\section*{Best delay for extracting Cl$^-$ in a chlorine afterglow}

\textbf{Conventions.} The source power of a pulsed chlorine plasma is cut at $t=0$. Densities are averages over the plasma volume: $n_e(t)$ for electrons, $n_-(t)$ for Cl$^-$, with initial values $n_{e0}>0$ and $n_{-0}\ge 0$. Three constant rates, each in s$^{-1}$, describe the afterglow:
\begin{itemize}
\item $a$: dissociative attachment, $e+\mathrm{Cl_2}\to\mathrm{Cl^-}+\mathrm{Cl}$, per electron;
\item $b$: total loss of electrons, attachment included, so $b\ge a>0$;
\item $c>0$: total loss of Cl$^-$, per ion.
\end{itemize}
Premises: no ionization after $t=0$; the loss of a Cl$^-$ ion returns no free electron; extraction leaves the volume densities unaltered. A short extraction pulse at delay $t$ yields a signal proportional to $n_-(t)$, with a factor independent of $t$. The best delay for such a pulse is then the time at which $n_-$ peaks.

\section*{Problem 1: the Cl$^-$ density}

Write the two rate equations and solve them for $b>c$.

\textbf{Solution.} Electrons are lost at the total rate $b$, but only the share $a$ of that rate makes Cl$^-$:
\begin{equation}
\frac{dn_e}{dt}=-b\,n_e,\qquad \frac{dn_-}{dt}=a\,n_e-c\,n_- .
\label{rates}
\end{equation}
The first equation gives $n_e=n_{e0}e^{-bt}$. Multiply the second by $e^{ct}$:
\begin{equation}
\frac{d}{dt}\left(n_-e^{ct}\right)=a\,n_{e0}\,e^{-(b-c)t}.
\end{equation}
Integrate from $0$ to $t$ and multiply by $e^{-ct}$:
\begin{equation}
n_-(t)=n_{-0}e^{-ct}+\frac{a\,n_{e0}}{b-c}\left(e^{-ct}-e^{-bt}\right).
\label{nminus}
\end{equation}
The first term is the stock left by the powered phase. The second is Cl$^-$ formed in the afterglow. With
\begin{equation}
B=\frac{a\,n_{e0}}{b-c},\qquad A=n_{-0}+B,
\label{AB}
\end{equation}
the density is $n_-=Ae^{-ct}-Be^{-bt}$, and $A,B>0$ because $b>c$.

\section*{Problem 2: the time of the peak}

Let $b>c$. Find the time $t_m$ at which $n_-$ peaks, and the condition for $t_m>0$. Show that the peak is unique.

\textbf{Solution.} Set the derivative of $Ae^{-ct}-Be^{-bt}$ to zero:
\begin{equation}
bB\,e^{-bt_m}=cA\,e^{-ct_m}
\quad\Longrightarrow\quad
e^{(b-c)t_m}=\frac{bB}{cA}.
\end{equation}
Insert \eqref{AB} and multiply numerator and denominator by $b-c$:
\begin{equation}
t_m=\frac{1}{b-c}\,
\ln\frac{a\,b\,n_{e0}}{c\left[a\,n_{e0}+(b-c)\,n_{-0}\right]} .
\label{tm}
\end{equation}
The logarithm is positive if $ab\,n_{e0}>ca\,n_{e0}+c(b-c)n_{-0}$. Collect the terms in $n_{e0}$ and divide by $b-c>0$:
\begin{equation}
a\,n_{e0}>c\,n_{-0}.
\label{cond}
\end{equation}
This says that at $t=0$ attachment makes Cl$^-$ faster than it is lost.

For the kind of stationary point, differentiate the second equation of \eqref{rates} and use $dn_-/dt=0$:
\begin{equation}
\left.\frac{d^2n_-}{dt^2}\right|_{t_m}=a\,\frac{dn_e}{dt}=-ab\,n_{e0}\,e^{-bt_m}<0 .
\end{equation}
The point is a maximum. It is the single stationary point, since $e^{(b-c)t}$ takes each positive value once. If \eqref{cond} fails, the stationary point lies at $t_m\le 0$, the density falls for all $t>0$, and the best delay is $t=0$.

\section*{Problem 3: what the initial stock does}

(a) How does $t_m$ shift when $n_{-0}$ grows? (b) Find the ratio $n_-/n_e$ and the density $n_-$ at the peak. (c) Find $t_m$ for $b=c$.

\textbf{Solution.} (a) In \eqref{tm} the stock stands in the denominator of the logarithm alone. Hence
\begin{equation}
\frac{\partial t_m}{\partial n_{-0}}=-\frac{1}{a\,n_{e0}+(b-c)\,n_{-0}}<0 .
\end{equation}
A larger stock moves the peak to earlier times: it raises the loss $c\,n_-$, while the supply $a\,n_e$ is unchanged, so the two balance sooner.

(b) With $dn_-/dt=0$, equation \eqref{rates} gives
\begin{equation}
\frac{n_-(t_m)}{n_e(t_m)}=\frac{a}{c},
\label{ratio}
\end{equation}
whatever the initial densities, provided \eqref{cond} holds. Thus $n_-(t_m)=(a\,n_{e0}/c)\,e^{-bt_m}$. Eliminate $t_m$ by \eqref{tm}:
\begin{equation}
n_-(t_m)=\frac{a\,n_{e0}}{c}
\left\{\frac{c\left[a\,n_{e0}+(b-c)n_{-0}\right]}{a\,b\,n_{e0}}\right\}^{b/(b-c)} .
\label{peak}
\end{equation}

(c) Put $\delta=b-c$ and split the logarithm in \eqref{tm}:
\begin{equation}
t_m=\frac1\delta\left[\ln\left(1+\frac{\delta}{c}\right)
-\ln\left(1+\frac{\delta\,n_{-0}}{a\,n_{e0}}\right)\right]
\;\longrightarrow\;\frac1c-\frac{n_{-0}}{a\,n_{e0}}
\quad(\delta\to0).
\end{equation}
A direct solution agrees. For $b=c$ the integration in Problem 1 gives $n_-=(n_{-0}+a\,n_{e0}t)e^{-ct}$, whose derivative vanishes at $a\,n_{e0}=c(n_{-0}+a\,n_{e0}t)$, which is the same time.

\section*{Problem 4: a gate of finite width}

The extractor is now open from $t$ to $t+w$, with fixed $w>0$, and the collected number of ions is proportional to
\begin{equation}
S(t)=\int_t^{t+w}n_-(t')\,dt' .
\end{equation}
For $b>c$, find the opening time $t_g$ that maximizes $S$, and the value $S(t_g)$.

\textbf{Solution.} Integration of $Ae^{-ct}-Be^{-bt}$ gives
\begin{equation}
S(t)=\frac Ac\left(1-e^{-cw}\right)e^{-ct}-\frac Bb\left(1-e^{-bw}\right)e^{-bt}.
\label{S}
\end{equation}
Its derivative is $n_-(t+w)-n_-(t)$, or
\begin{equation}
\frac{dS}{dt}=e^{-bt}\left[B\left(1-e^{-bw}\right)-A\left(1-e^{-cw}\right)e^{(b-c)t}\right].
\end{equation}
The bracket falls steadily with $t$, so $S$ has one maximum, at the zero of the bracket:
\begin{equation}
t_g=\frac{1}{b-c}\,\ln\frac{a\,n_{e0}\left(1-e^{-bw}\right)}
{\left[a\,n_{e0}+(b-c)n_{-0}\right]\left(1-e^{-cw}\right)} .
\label{tg}
\end{equation}
If this is negative, the gate should open at $t=0$. For $w\to0$ the ratio $(1-e^{-bw})/(1-e^{-cw})$ tends to $b/c$, and \eqref{tg} turns into \eqref{tm}.

At the optimum the density is the same at opening and closing, so the peak lies inside the gate. Integrate the second equation of \eqref{rates} over the gate: the left side vanishes, and
\begin{equation}
S(t_g)=\frac ac\int_{t_g}^{t_g+w}n_e\,dt'
=\frac{a\,n_{e0}}{bc}\left(1-e^{-bw}\right)e^{-bt_g}.
\label{Sopt}
\end{equation}
This is the ratio \eqref{ratio} again, now between gate averages.

\section*{Problem 5: Cl$^-$ in pulsed chlorine}

A model reactor holds gas at 1.5 Pa and 500 K. The off phase lasts 200 $\mu$s. The model's assumed parameters are:
\begin{itemize}
\item number fraction of Cl$_2$ in the gas: $f=$ 0.5;
\item attachment coefficient, constant in the afterglow: $k_a=$ 2 × 10⁻¹⁰ cm$^3$\,s$^{-1}$;
\item electron loss other than attachment: $\nu=$ 10⁴ s$^{-1}$;
\item Cl$^-$ loss: $c=$ 5 × 10³ s$^{-1}$;
\item initial densities: $n_{e0}=$ 10¹¹ cm$^{-3}$ and $n_{-0}=$ 5 × 10¹⁰ cm$^{-3}$.
\end{itemize}
Find (a) the best delay for a short pulse and the gain over extraction at $t=0$, (b) the error made by ignoring the initial stock, (c) the best opening time for a gate of 40 $\mu$s.

\textbf{Solution.} The ideal-gas law gives the Cl$_2$ density, taken as constant during the afterglow:
\begin{equation}
n_{\mathrm{Cl_2}}=\frac{f\,p}{k_BT},\qquad a=k_a\,n_{\mathrm{Cl_2}},\qquad b=a+\nu .
\end{equation}
Here $n_{\mathrm{Cl_2}}=$ 1.09 × 10¹⁴ cm$^{-3}$, $a=$ 2.17 × 10⁴ s$^{-1}$ and $b=$ 3.17 × 10⁴ s$^{-1}$. Thus $b>c$. Production at $t=0$ is $a\,n_{e0}=$ 2.17 × 10¹⁵ cm$^{-3}$\,s$^{-1}$, against a loss $c\,n_{-0}=$ 2.50 × 10¹⁴ cm$^{-3}$\,s$^{-1}$. Condition \eqref{cond} holds, and the density first rises.

(a) Equation \eqref{tm} gives the best delay
\begin{equation}
t_m=\text{51.2}\ \mu\mathrm{s}.
\end{equation}
By \eqref{peak} the density is then 8.56 × 10¹⁰ cm$^{-3}$, which is 1.71 times the value at $t=0$. The ratio of Cl$^-$ to electrons has risen from 0.500 to $a/c=$ 4.35.

(b) Setting $n_{-0}=0$ in \eqref{tm} gives the delay
\begin{equation}
t_0=\frac{\ln(b/c)}{b-c}=\text{69.1}\ \mu\mathrm{s},
\end{equation}
which is late by 17.9 $\mu$s. The true density at $t_0$ follows from \eqref{nminus} with the stock kept. It is 8.39 × 10¹⁰ cm$^{-3}$, or 97.9\,\% of the peak.

With the initial stock of 5 × 10¹⁰ cm$^{-3}$ the Cl$^-$ density peaks earlier and lies higher at every delay than with $n_{-0}=0$. Both curves show $n_-(t)$ from \eqref{nminus} at the same $n_{e0}=$ 10¹¹ cm$^{-3}$ and the same rates $a$, $b$ and $c$ found or assumed above. The upper curve is flat around its maximum, so that it has fallen only slightly from $t_m$ to $t_0$.

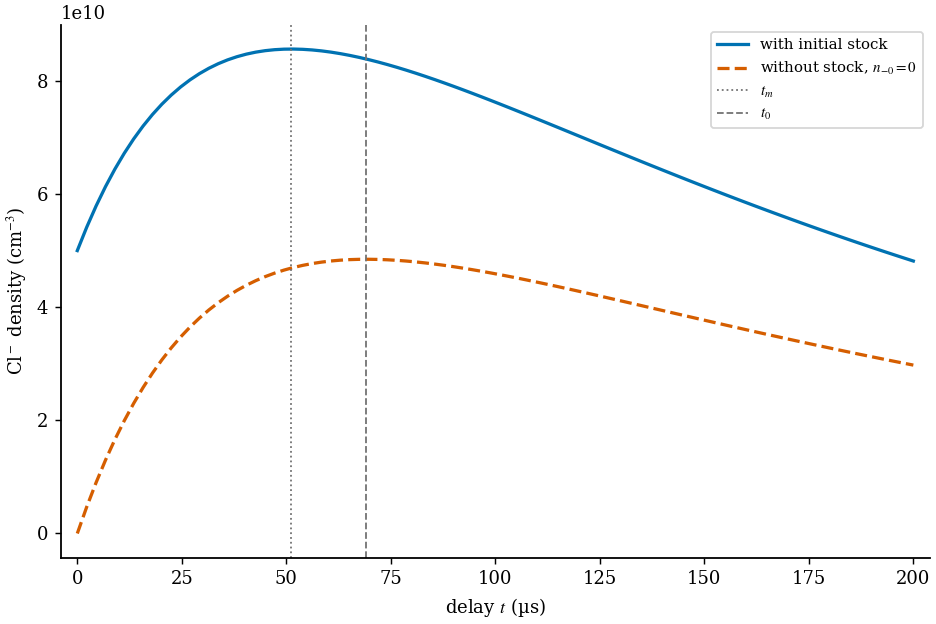

(c) Equation \eqref{tg} gives $t_g=$ 33.6 $\mu$s, so the gate closes at 73.6 $\mu$s. The gate encloses $t_m$ and ends within the off phase. From \eqref{Sopt} the mean Cl$^-$ density over the gate is $S(t_g)/w=$ 8.47 × 10¹⁰ cm$^{-3}$. If the same gate opens at $t_m$ instead, \eqref{S} gives 98.0\,\% of the best yield. A short pulse belongs at the peak; a wide gate must open before it.